# Potassium leakage from a mixed bed: an inverted selectivity coefficient

## The wrong attempt

**Lecturer:** The attempt below is wrong in one line, so let us fix the premises first. The cation resin of a mixed bed is imperfectly regenerated: a fraction $X$ of its sites, with $0<X<1$, still holds potassium, and the rest hold hydrogen ions. The anion resin is fully in the hydroxide form, and we take hydroxide as the water's sole anion. The water leaves in equilibrium with the resin, at fixed $X$. Concentrations stand for activities: $c$ for potassium and $h$ for hydrogen ions, with $h[\mathrm{OH^-}]=K_w$.

**Student:** I model the macroporous resin as one phase with a constant selectivity $K$ for potassium over hydrogen, where $K>1$ means that potassium is preferred. I assume $K$ = 3 and $K_w$ = 1.0 × 10⁻¹⁴ mol²/L². The exercise gives $X$ = 0.01 and a potassium mass $m$ = 39.1 amu; the mass concentration is $cN_Am$, with $N_A$ Avogadro's constant.

**Lecturer:** Put primes on the quantities of the wrong attempt.

**Student:** The resin's ratio of potassium to hydrogen is $X/(1-X)$. Selectivity favours potassium, so I multiply by $K$ to get the water's ratio:

$$s'=\frac{c'}{h'}=\frac{KX}{1-X}.\qquad\text{(wrong)}\tag{1}$$

Charge balance, $c'+h'=K_w/h'$, gives $h'^2(1+s')=K_w$, and therefore

$$c'=s'\sqrt{\frac{K_w}{1+s'}}.\qquad\text{(wrong)}\tag{2}$$

That is 2.99 × 10⁻⁹ mol/L, or 117 ng/L. The units are right, the charges balance and the ion product is satisfied. What is there to object to?

## The symptom

**Lecturer:** Those checks are passed by any positive $s'$. Ask instead what a stronger preference for potassium does. From (2),

$$\frac{d\ln c'}{d\ln s'}=\frac{2+s'}{2(1+s')}>0,$$

and your $s'$ is proportional to $K$. Doubling $K$ raises your leakage to 230 ng/L. At the same loading, a resin that binds potassium more strongly would leave more of it in the water.

**Student:** That is a trend. Can you fault my one number?

**Lecturer:** Yes. Potassium makes up a fraction $s'/(1+s')$ = 0.0294 of the cations in your water, against 0.01 on the resin. Your water is richer in potassium than the resin that supposedly prefers it.

## The faulty line

**Student:** Then it is (1). But isn't the direction of a selectivity coefficient a convention?

**Lecturer:** It is, and we chose it when we said "potassium over hydrogen". With $\mathrm{R}$ a resin site, the reaction and its mass-action law are

$$\mathrm{RH}+\mathrm{K^+}\rightleftharpoons\mathrm{RK}+\mathrm{H^+},\qquad K=\frac{X\,h}{(1-X)\,c}.\tag{3}$$

So $K$ multiplies the water's ratio to give the resin's. Insert your solution into the right-hand side of (3) and you recover $1/K$ = 0.333. You may use the reverse reaction, but its coefficient is $1/K$. You combined that reaction's formula with the forward reaction's number. A trial at $K=1$ would miss this, since the two then coincide.

## The mended derivation

**Student:** Solving (3) for the water's ratio gives

$$s=\frac{c}{h}=\frac{X}{K(1-X)}.$$

Can I now set $h=\sqrt{K_w}$, since this is pure water?

**Lecturer:** That would make $h=[\mathrm{OH^-}]$, and charge balance would force $c=0$. The potassium leaves with hydroxide as its partner, so keep the full balance:

$$c+h=\frac{K_w}{h}\quad\Longrightarrow\quad h^2(1+s)=K_w.$$

Taking the positive root and using $c=sh$,

$$\boxed{c=s\sqrt{\frac{K_w}{1+s}},\qquad s=\frac{X}{K(1-X)}.}\tag{4}$$

**Student:** Now $s$ = 0.00337 and $c$ = 3.36 × 10⁻¹⁰ mol/L, or 13.1 ng/L. Potassium makes up a fraction 0.00336 of the water's cations, below its fraction on the resin. Doubling $K$ lowers the leakage to 6.58 ng/L, and $c$ tends to zero as $K\to\infty$.

The plot below shows both leakages against $K$ on logarithmic axes, at fixed $X$ = 0.01 and $K_w$ = 1.0 × 10⁻¹⁴ mol²/L². The mended leakage falls as the resin's preference for potassium grows, while my wrong one rises. The curves cross only at $K=1$, where a trial would have hidden my mistake, and at our $K$ = 3 they are already far apart.

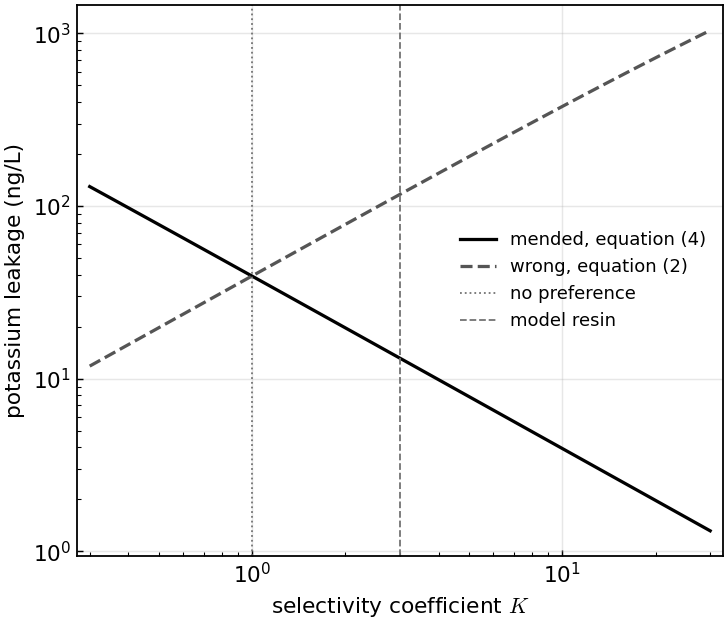

## The size of the error

**Student:** Since $s'=K^2s$, wasn't I simply too high by $K^2$ = 9.0?

**Lecturer:** Your ratio $c'/h'$ was. But the extra potassium brings extra hydroxide, which lowers $h'$ and offsets part of the error. Dividing (2) by (4),

$$\frac{c'}{c}=K^2\sqrt{\frac{1+s}{1+K^2s}},\qquad\left(\frac{c'}{c}\right)^2=K^2+\frac{K^2(K^2-1)}{1+K^2s}.$$

For $K>1$ the last term decreases as $s$ grows. The error factor therefore falls from $K^2$ as $X\to0$ to $K$ as $X\to1$. For our model resin:

| $X$ | Mended leakage (ng/L) | Wrong leakage (ng/L) | $c'/c$ |
|---|---|---|---|
| 0.001 | 1.30 | 11.7 | 8.99 |
| 0.01 | 13.1 | 117 | 8.88 |
| 0.1 | 142 | 1130 | 7.94 |
| 0.5 | 1130 | 5870 | 5.20 |

**Student:** So at $X$ = 0.01, inverting the coefficient overstated the model's potassium leakage by a factor of 8.88, an excess of 104 ng/L.